# Velocity uniformity in single-side lapping: limits and scaling

Dear colleague,

Matching the rotation rate of your wafer to that of the plate, in the same sense, gives every point of the wafer the same velocity relative to the plate. Away from that match, over complete wafer turns, one dimensionless number sets the thickness error relative to the centre removal, and this relative error starts quadratically in it. Below I derive both statements, follow each parameter to its small and large ends, and put in numbers for a 200 mm silicon wafer whose centre sits 250 mm from the axis of a cast-iron plate.

## Premises and the relative velocity

The plate turns at $\omega_p>0$ about its fixed axis. The wafer turns at $\omega_w$ about its own centre, which is held at distance $e>0$ from that axis. Both rates are constant and measured in the laboratory, and $\omega_w<0$ means counter-rotation. The plate is flat and lies under the whole wafer, so its radius is at least $e+a$, with $a$ the wafer radius.

Let $\mathbf e$ run from the plate axis to the wafer centre, and $\mathbf r$ from the wafer centre to a point of the wafer. That point moves at $\omega_w\hat{\mathbf z}\times\mathbf r$, and the plate beneath it at $\omega_p\hat{\mathbf z}\times(\mathbf e+\mathbf r)$. The difference is

$$\mathbf v=-\hat{\mathbf z}\times\left[\omega_p\mathbf e+(\omega_p-\omega_w)\mathbf r\right].$$

Two points separated by $\mathbf d$ therefore differ in relative velocity by $-(\omega_p-\omega_w)\hat{\mathbf z}\times\mathbf d$. This vanishes for all pairs if and only if $\omega_w=\omega_p$. The common speed is then $\omega_p e$.

## Dimensional analysis

The turn-averaged speed $\bar v$ depends on $\omega_p,\omega_w,e$ and $r$. Five quantities in two dimensions, length and time, leave three groups: $\bar v/(\omega_p e)$, $s=\omega_w/\omega_p$ and $r/e$. The velocity formula merges the last two into one:

$$q=\frac{(\omega_p-\omega_w)\,r}{\omega_p e}=(1-s)\frac re .$$

With $\theta$ the angle between $\mathbf e$ and $\mathbf r$, the speed is $\omega_p e\sqrt{1+2q\cos\theta+q^2}$. For $\omega_w\neq0$ a point of the wafer runs through all $\theta$ at a constant rate, so over a full wafer turn

$$\frac{\bar v}{\omega_p e}=M(q)=\frac1{2\pi}\int_0^{2\pi}\sqrt{1+2q\cos\theta+q^2}\;d\theta .$$

Preston's law gives the removed thickness as $H=Kp\,\bar v\,T$ after time $T$. I take the coefficient $K$ and the pressure $p$ as uniform and constant, and the wafer as equally thick everywhere at the start. If $H_0=Kp\,\omega_p e\,T$ is removed at the centre, the final thickness at the centre exceeds that at the edge by

$$\delta=H_0\,[M(q_a)-1],\qquad q_a=(1-s)\frac ae .$$

At fixed $H_0$, the pair of materials has dropped out: $K$, $p$ and $T$ enter through $H_0$.

## Small and large $q$

The radicand factors as $(1+qe^{i\theta})(1+qe^{-i\theta})$, where $e^{i\theta}$ is the exponential. For $|q|<1$, expand the square root of each factor in a binomial series. The average over $\theta$ keeps the products of equal powers:

$$M(q)=\sum_{n=0}^\infty\binom{1/2}{n}^2q^{2n}=1+\frac{q^2}{4}+\frac{q^4}{64}+O(q^6).$$

For large $|q|$, take $|q|$ out of the root. What remains is the same average with $1/q$ in place of $q$, so

$$M(q)=|q|\,M(1/q)=|q|+\frac1{4|q|}+O(|q|^{-3}).$$

The two leading forms, $1$ and $|q|$, cross at $|q|=1$. There the integrand is $2|\cos(\theta/2)|$ for $q=1$, and its mean is $M(1)=4/\pi$, or 1.273. Both two-term laws give $5/4$ at this point.

This also bounds what the two-term laws omit. All series coefficients are positive, and those from $n=2$ onward add up to $4/\pi-5/4$. Hence

$$0<M-1-\frac{q^2}4\le\left(\frac4\pi-\frac54\right)q^4\qquad(0<|q|\le1),$$

and the reciprocal relation gives

$$0<M-|q|-\frac1{4|q|}\le\left(\frac4\pi-\frac54\right)\frac1{|q|^{3}}\qquad(|q|\ge1).$$

The bracket equals 0.0232.

One more property is useful. The integrand is convex in $q$, and $M(q)>1=M(0)$ for $q\neq0$, so $M$ rises strictly with $|q|$. For unequal rates the edge therefore loses the most material, and $\delta$ is the full thickness range of the turn-averaged profile.

$|q|$ is the only parameter varied in the plot of the turn-averaged speed $M=\bar v/(\omega_p e)$, which needs no other value to be fixed. The integral leaves the constant form with zero slope and approaches the line $|q|$ from above. It lies furthest above the larger of the two leading forms where they cross, at $M=$ 1.273.

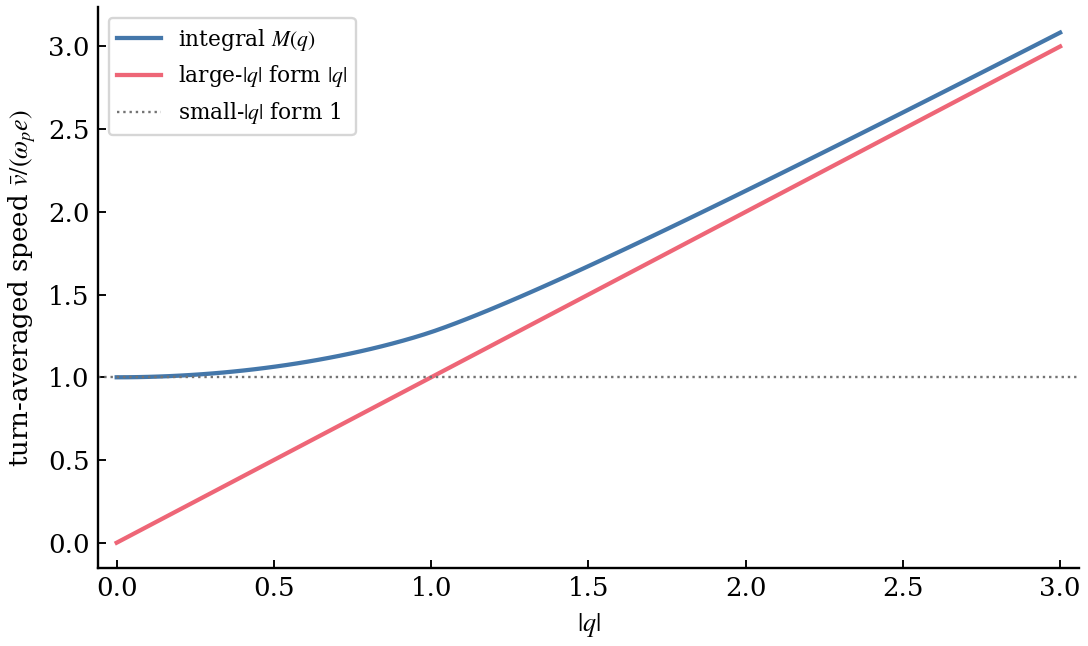

## Where the crossover lies on the wafer

Relative motion at unequal rates is a rotation about a pole, the point where $\mathbf v=0$. Its distance from the wafer centre is

$$r_*=\frac{e}{|1-s|},\qquad |q|=\frac r{r_*}.$$

Inside $r_*$ the speed profile is a shallow parabola; well outside, it grows in proportion to $r$. The pole lies beyond the wafer edge as long as $|1-s|<e/a$. For your geometry $a/e$ is 0.40, and the pole reaches the edge at $s=$ −1.5 and $s=$ 3.5.

## Each parameter in turn

**Wafer rate near the plate rate.** Here

$$\delta\simeq H_0\,\frac{a^2}{4e^2}(1-s)^2 .$$

The linear term is absent, so a small rate error is forgiven. For a centre removal of 40 µm, a relative mismatch of 0.01 gives 0.16 nm in this model.

**Slow wafer rotation.** As $s\to0$ over complete turns, $q_a\to a/e$, and the two-term law gives $\delta/H_0\simeq(a^2/4e^2)(1-2s)$ to first order in $s$. Slow rotation needs a long enough run, which I treat separately below.

**Fast wafer rotation.** As $|s|\to\infty$,

$$M(q_a)=\frac ae\left(|s|-\operatorname{sgn}s\right)+O(1/|s|).$$

The correction lowers the edge speed for co-rotation and raises it for counter-rotation.

**Plate rate at fixed $\omega_w$ and fixed time.** For $|q_a|\ll1$,

$$\delta\simeq KpT\,\frac{a^2(\omega_p-\omega_w)^2}{4\,\omega_p e}.$$

If also $a\ll e$, this remains valid for $\omega_p\gg|\omega_w|$ and becomes $KpT\,(a^2/4e)(\omega_p-2\omega_w)$ to the first correction. The absolute error then grows with plate rate, while $\delta/H_0$ tends to $a^2/4e^2$. In the opposite limit $\omega_p\to0$ with $\omega_w\ne0$, the speed tends to $|\omega_w|r$, and the centre is left unlapped.

**Offset and wafer size.** At fixed $s$ and $H_0$, a large offset gives $\delta\propto a^2/e^2$. Scaling wafer and offset together changes nothing. For small offset and $s\neq1$, at fixed $r>0$,

$$\bar v\simeq|\omega_p-\omega_w|\,r+\frac{\omega_p^2e^2}{4|\omega_p-\omega_w|\,r}.$$

At the edge the crossover offset is $e_*=|1-s|\,a$. It is 50 mm for $s=$ 0.5 and 200 mm for $s=$ −1.

## Numbers for your wafer

The table uses a centre removal of 40 µm. The two-term column takes the small-$q$ law for $|q_a|<1$ and the large-$q$ law for $|q_a|>1$; the last column evaluates the integral $M$.

| $s=\omega_w/\omega_p$ | $\lvert q_a\rvert$ | $\delta$ two-term (µm) | $\delta$ integral (µm) |
|---|---|---|---|
| 0.9 | 0.0400 | 0.0160 | 0.0160 |
| 0.5 | 0.200 | 0.400 | 0.401 |
| 2 | 0.400 | 1.60 | 1.62 |
| −1 | 0.800 | 6.40 | 6.71 |
| −4 | 2 | 45 | 45.1 |

You can also read the law backwards. For an allowed error $\delta$, put $\varepsilon=\delta/H_0$ and solve $q^2/4+q^4/64=\varepsilon$ by iteration:

$$|q_a|=2\sqrt\varepsilon\left(1-\frac\varepsilon8+O(\varepsilon^2)\right),\qquad |1-s|\le\frac ea|q_a| .$$

With 0.2 µm allowed, the rate ratio may lie between 0.647 and 1.35.

## The other limit: too few wafer turns

The turn average presumes complete turns. Suppose the run contains $N=|\omega_w|T/2\pi$ turns, not necessarily a whole number, and a point starts at angle $\theta_0$. Expanding the speed before averaging gives

$$\sqrt{1+2q\cos\theta+q^2}=1+q\cos\theta+\frac{q^2}4(1-\cos2\theta)+O(q^3).$$

The linear term averages to

$$q\,\frac{\sin\pi N}{\pi N}\cos\!\left(\theta_0+\frac{\omega_wT}2\right).$$

Since $q\propto r$, this is a wedge across the wafer, whereas $q^2/4$ is a rotationally symmetric crown. For a small fraction of a turn, $\pi N\ll1$, the factor is $1-(\pi N)^2/6$ to leading correction, and the wedge is almost undiminished. A wafer that does not rotate has speeds $\omega_p(e\pm a)$ at the two ends of the diameter along $\mathbf e$. The thickness difference between those ends is $2H_0a/e$, here 32 µm.

For many turns the wedge amplitude has the envelope $|q|/(\pi N)$, reached at half-integer $N$. There the $\cos2\theta$ term averages to zero, which makes the comparison with the crown clean. At the edge the two leading terms are equal at

$$N_*=\frac{4}{\pi|q_a|}.$$

Now fix the number of plate turns, $N_p=\omega_pT/2\pi$, so that $N=|s|N_p$. The crown exceeds the wedge envelope when

$$|s|\,|1-s|>\sigma,\qquad \sigma=\frac{4e}{\pi aN_p}.$$

For $\sigma<1/4$ this leaves two separate windows in which the wedge envelope is the larger term. One surrounds $s=0$ and the other $s=1$. Between the two rates the boundaries are $s=\sigma+\sigma^2+\dots$ and $s=1-\sigma-\sigma^2-\dots$; outside them they are $s=-\sigma+\sigma^2-\dots$ and $s=1+\sigma-\sigma^2+\dots$. The windows differ in consequence: near $s=0$ the wedge is large, while at $s=1$ both terms vanish.

Take a plate rate of 1 turn per second and a run of 600 s. The centre speed is 1.57 m/s, and $\sigma$ is 0.0053. At $s=$ 0.5 the wafer makes 300 turns, against a crossover count of 6.4. The wedge envelope at the edge is then 8.5 nm, compared with a crown of 400 nm. For this run the crown is the larger term, and bringing $\omega_w$ closer to $\omega_p$ reduces it as $(1-s)^2$.